# Minimum oxidant for carbon-free oxide deposition from diketonates

A precursor $\mathrm{M(C}_c\mathrm{H}_h\mathrm{O}_o)_z$ brings its own oxygen, but the oxide and the carbon compete for it. The problems below count what is left over, show when the count is an equilibrium threshold, and apply it to magnesium oxide from $\mathrm{Mg(thd)_2}$, where thd is $\mathrm{C_{11}H_{19}O_2}$.

## Conventions and premises

- All amounts are per metal atom. The feed is one precursor formula unit and $x$ molecules of $\mathrm{O_2}$.
- All metal ends in the solid oxide $\mathrm{MO}_v$. The other possible solid is graphite, with amount $s$. "Carbon-free" means $s=0$; carbonate and carbon dissolved in the oxide are excluded by premise.
- The reactive gas is an ideal mixture of CO, $\mathrm{CO_2}$, $\mathrm{H_2}$, $\mathrm{H_2O}$ and $\mathrm{CH_4}$, with amounts $n_i$. The sum of their partial pressures is $P$. An inert carrier such as argon enters neither the balances nor $P$.
- The ligands hold enough oxygen for the oxide, $zo\ge v$. The feed stays in the range where this gas can take up all remaining oxygen, $zo-v+2x\le z(2c+h/2)$.
- The whole feed reaches equilibrium with the deposit.
- The **CO/H₂ limit** means that, wherever graphite is present, all gaseous carbon is CO and all hydrogen is $\mathrm{H_2}$. Problem 3 expresses this limit through equilibrium constants.

## Problem 1: Carbon left without an oxidant

Set $x=0$ and let the gas contain CO and $\mathrm{H_2}$ alone. How much graphite is deposited with each metal atom?

### Solution

The oxide takes $v$ oxygen atoms out of the $zo$ in the ligands. The three element balances are

$$
\begin{aligned}
\text{O:}&\quad n_{\mathrm{CO}}=zo-v,\\
\text{H:}&\quad 2n_{\mathrm{H_2}}=zh,\\
\text{C:}&\quad n_{\mathrm{CO}}+s=zc.
\end{aligned}
$$

Subtracting the oxygen balance from the carbon balance gives $s=N$ with

$$N=z(c-o)+v .$$

The term $z(c-o)$ is the excess of carbon over oxygen in the ligands. The term $+v$ appears because each oxygen atom kept by the oxide is one that cannot carry away a carbon atom. Hydrogen leaves as $\mathrm{H_2}$ and drops out of the result.

If $N$ is negative, the balances would demand a negative amount of graphite. The deposit then holds no graphite, and the surplus oxygen goes into $\mathrm{CO_2}$ and $\mathrm{H_2O}$. The carbon left is therefore $\max(0,N)$.

## Problem 2: The balance with all five gases

Add $x$ molecules of $\mathrm{O_2}$ and allow all five gases. Express $s$ through $N$, $x$ and the amounts of the minor gases.

### Solution

The carbon and oxygen balances are now

$$
\begin{aligned}
zc&=n_{\mathrm{CO}}+n_{\mathrm{CO_2}}+n_{\mathrm{CH_4}}+s,\\
zo-v+2x&=n_{\mathrm{CO}}+2n_{\mathrm{CO_2}}+n_{\mathrm{H_2O}} .
\end{aligned}
$$

Subtract the second from the first. CO cancels, since it holds one atom of each element:

$$s=N-2x+n_{\mathrm{CO_2}}+n_{\mathrm{H_2O}}-n_{\mathrm{CH_4}} .\tag{A}$$

Equation (A) holds for any composition of this gas, at equilibrium or not. The signs have a direct reading:

- $\mathrm{CO_2}$ binds one oxygen atom more than its carbon atom needs to leave as CO.
- $\mathrm{H_2O}$ binds one oxygen atom and removes no carbon.
- $\mathrm{CH_4}$ removes one carbon atom and uses no oxygen.

When the three minor amounts vanish, $s=N-2x$. Each $\mathrm{O_2}$ molecule then removes two carbon atoms.

## Problem 3: Why the count is a threshold

Use chemical equilibrium to show that, in the CO/H₂ limit, graphite is present for $x<N/2$ and absent for $x>N/2$.

### Solution

Let $a$ be the activity of carbon relative to graphite. At equilibrium $a\le1$, and $a=1$ if graphite is present. With the standard pressure $p^\circ$, three independent reactions fix the gas:

$$
\begin{aligned}
\mathrm{C+CO_2\rightleftharpoons 2\,CO}:&\quad p_{\mathrm{CO}}^2=K_1\,a\,p_{\mathrm{CO_2}}\,p^\circ,\\
\mathrm{C+H_2O\rightleftharpoons CO+H_2}:&\quad p_{\mathrm{CO}}\,p_{\mathrm{H_2}}=K_2\,a\,p_{\mathrm{H_2O}}\,p^\circ,\\
\mathrm{C+2\,H_2\rightleftharpoons CH_4}:&\quad p_{\mathrm{CH_4}}\,p^\circ=K_3\,a\,p_{\mathrm{H_2}}^2 .
\end{aligned}
$$

The CO/H₂ limit is $K_1\to\infty$, $K_2\to\infty$, $K_3\to0$ at fixed $P$.

Every gas molecule in the set contains at least one carbon atom or at least two hydrogen atoms. The total amount of gas therefore cannot exceed $n_{\max}=z(c+h/2)$. Since no partial pressure exceeds $P$ and $a\le1$,

$$n_{\mathrm{CH_4}}\le n_{\max}K_3\frac{P}{p^\circ}.$$

If graphite is present, $a=1$ and also

$$n_{\mathrm{CO_2}}\le \frac{n_{\max}}{K_1}\frac{P}{p^\circ},\qquad n_{\mathrm{H_2O}}\le\frac{n_{\max}}{K_2}\frac{P}{p^\circ}.$$

**Too little oxidant, $x<N/2$.** Suppose there were no graphite. With $s=0$, equation (A) requires $n_{\mathrm{CH_4}}\ge N-2x>0$. The methane bound tends to zero, so this is impossible in the limit. Graphite is present, all three minor amounts vanish, and $s=N-2x$.

**Enough oxidant, $x>N/2$.** Suppose there were graphite. The bounds on $\mathrm{CO_2}$ and $\mathrm{H_2O}$ then tend to zero, and equation (A) gives a negative $s$. This is impossible, so graphite is absent.

The threshold feed is therefore

$$\boxed{x_{\min}=\tfrac12\max\bigl(0,\;z(c-o)+v\bigr)} .$$

At fixed constants the same bounds vanish as $P\to0$. Lowering the pressure thus leads to the same threshold as moving the constants to their limits.

## Problem 4: Diketonates, other oxidants and full combustion

(a) Simplify $N$ for β-diketonate ligands of charge $-1$ when the metal keeps its oxidation number. (b) Replace $\mathrm{O_2}$ by $\mathrm{H_2O}$ or $\mathrm{N_2O}$. (c) Compare $x_{\min}$ with the oxygen needed to burn the ligands fully to $\mathrm{CO_2}$ and $\mathrm{H_2O}$.

### Solution

**(a)** The metal has oxidation number $+z$ and each oxide ion has charge $-2$, so $v=z/2$. A diketonate of C, H and O with two oxygen atoms has $o=2$. Hence

$$N=z\left(c-\tfrac32\right),\qquad x_{\min}=\frac{z(2c-3)}{4}.$$

The chelating backbone O–C–C–C–O already holds three carbon atoms, so $c\ge3$ and $N\ge 3z/2>0$. Under these premises every such precursor needs an added oxidant.

**(b)** The requirement is $N$ oxygen atoms. An $\mathrm{H_2O}$ molecule delivers one and leaves $\mathrm{H_2}$. An $\mathrm{N_2O}$ molecule delivers one and leaves $\mathrm{N_2}$, taken as inert. Either oxidant is needed in the amount $N$, twice the number of $\mathrm{O_2}$ molecules.

**(c)** Full combustion places $2zc+zh/2$ oxygen atoms in the gas. The oxygen balance gives

$$x_{\mathrm{full}}=\tfrac12\left(2zc+\tfrac{zh}{2}-zo+v\right),\qquad x_{\mathrm{full}}-\frac N2=\frac z2\left(c+\frac h2\right).$$

The difference is the oxygen that turns CO into $\mathrm{CO_2}$ and $\mathrm{H_2}$ into $\mathrm{H_2O}$. Removing graphite in the CO/H₂ limit requires neither step.

## Problem 5: Threshold at finite equilibrium constants

Let $x^*$ be the feed at which graphite just disappears, so that $a=1$ and $s=0$ hold together. Find the equations for $x^*$ and its first correction in $P$, for $N>0$.

### Solution

Write $u=p_{\mathrm{CO}}/p^\circ$ and $r=p_{\mathrm{H_2}}/p_{\mathrm{CO}}$. With $a=1$ the equilibria give the amounts relative to CO:

$$\frac{n_{\mathrm{CO_2}}}{n_{\mathrm{CO}}}=\frac{u}{K_1},\qquad
\frac{n_{\mathrm{H_2O}}}{n_{\mathrm{CO}}}=\frac{ru}{K_2},\qquad
\frac{n_{\mathrm{CH_4}}}{n_{\mathrm{CO}}}=K_3r^2u .$$

Two conditions fix $u$ and $r$. The first is the pressure sum:

$$u(1+r)+u^2\left(\frac1{K_1}+\frac r{K_2}+K_3r^2\right)=\frac{P}{p^\circ}.$$

The second is the hydrogen-to-carbon ratio of the ligand:

$$2cr\left(1+\frac u{K_2}+2K_3ru\right)=h\left(1+\frac u{K_1}+K_3r^2u\right).$$

The carbon balance then gives $n_{\mathrm{CO}}=zc/(1+u/K_1+K_3r^2u)$, and equation (A) with $s=0$ gives

$$x^*=\frac N2+\frac{n_{\mathrm{CO}}\,u}{2}\left(\frac1{K_1}+\frac r{K_2}-K_3r^2\right).$$

For $P\to0$ at fixed constants, $n_{\mathrm{CO}}\to zc$ and $r\to\rho=h/(2c)$, while $u$ approaches $P/[p^\circ(1+\rho)]$. To first order in $P$,

$$x^*\simeq\frac N2+\frac{zc}{2(1+\rho)}\frac{P}{p^\circ}\left(\frac1{K_1}+\frac{\rho}{K_2}-K_3\rho^2\right).\tag{B}$$

The correction has no fixed sign. $\mathrm{CO_2}$ and $\mathrm{H_2O}$ raise the oxygen demand, and $\mathrm{CH_4}$ lowers it.

## Problem 6: Magnesium oxide from Mg(thd)₂

(a) Find the carbon left without an oxidant and the minimum $\mathrm{O_2}$ feed in the CO/H₂ limit. (b) Find the inlet pressure of $\mathrm{O_2}$ for a precursor partial pressure of 20 Pa. (c) Find the deposit when 9 molecules of $\mathrm{O_2}$ are fed per Mg. (d) Find the threshold for a model gas with finite equilibrium constants.

### Solution

**(a)** The formula gives $z=2$, $c=11$, $h=19$, $o=2$, and MgO has $v=1$. Therefore

$$N=2(11-2)+1=19,\qquad x_{\min}=\frac N2=9.5.$$

The balanced reaction at the threshold is

$$\mathrm{Mg(C_{11}H_{19}O_2)_2}+9.5\,\mathrm{O_2}\rightarrow\mathrm{MgO}+22\,\mathrm{CO}+19\,\mathrm{H_2}.$$

Without the oxidant, the deposit holds 19 carbon atoms per MgO unit. Carbon then makes up 85.0 % of the deposit's mass. Full combustion would take 30 molecules of $\mathrm{O_2}$ per Mg.

**(b)** In an ideal gas mixture, partial pressures at the inlet stand in the ratio of the amounts fed. The minimum $\mathrm{O_2}$ partial pressure is $x_{\min}$ times that of the precursor, or 190 Pa.

**(c)** The feed lies below the threshold, so $s=N-2x=1$ carbon atom per MgO unit. This is 23.0 % of the deposit's mass. A shortfall of half an $\mathrm{O_2}$ molecule per Mg leaves this amount, since each missing $\mathrm{O_2}$ molecule leaves two carbon atoms.

The $\mathrm{O_2}$ feed $x$ runs from zero to the threshold $x_{\min}=9.5$ in the plot, which shows the carbon share of the deposit's mass for $\mathrm{Mg(thd)_2}$ in the CO/H₂ limit. The share falls slowly at first, then ever more steeply, and reaches zero at the threshold. Most of the drop thus comes with the last few $\mathrm{O_2}$ molecules.

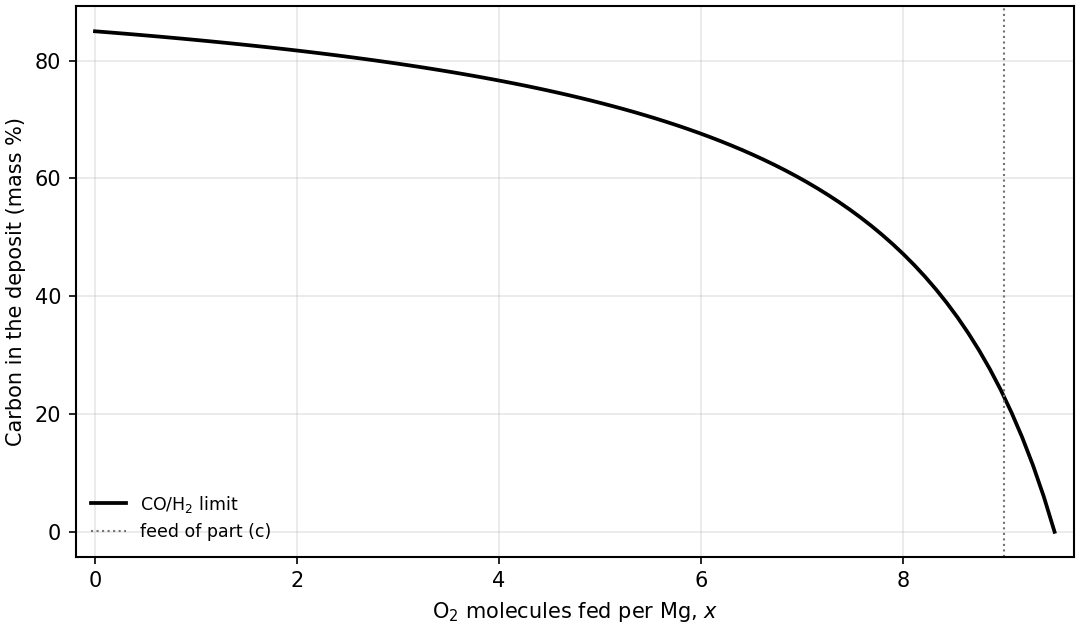

**(d)** Take the assumed constants $K_1=200$, $K_2=100$ and $K_3=0.01$ with $p^\circ=100$ kPa. They define a model gas, so the following thresholds belong to that model. Solving the two conditions of Problem 5 gives:

| $P$ (kPa) | $r=p_{\mathrm{H_2}}/p_{\mathrm{CO}}$ | $x^*$ ($\mathrm{O_2}$ per Mg) | $x^*-N/2$ |
|---|---|---|---|
| 1 | 0.8636 | 9.50036 | 3.65 × 10⁻⁴ |
| 100 | 0.8569 | 9.53642 | 0.0364 |

At the lower pressure, equation (B) gives a correction of 3.65 × 10⁻⁴. Both thresholds lie above $N/2$, because $\mathrm{CO_2}$ and $\mathrm{H_2O}$ together outweigh $\mathrm{CH_4}$ in this model. The lower pressure brings the threshold closer to the CO/H₂ value of 9.5 molecules of $\mathrm{O_2}$ per Mg.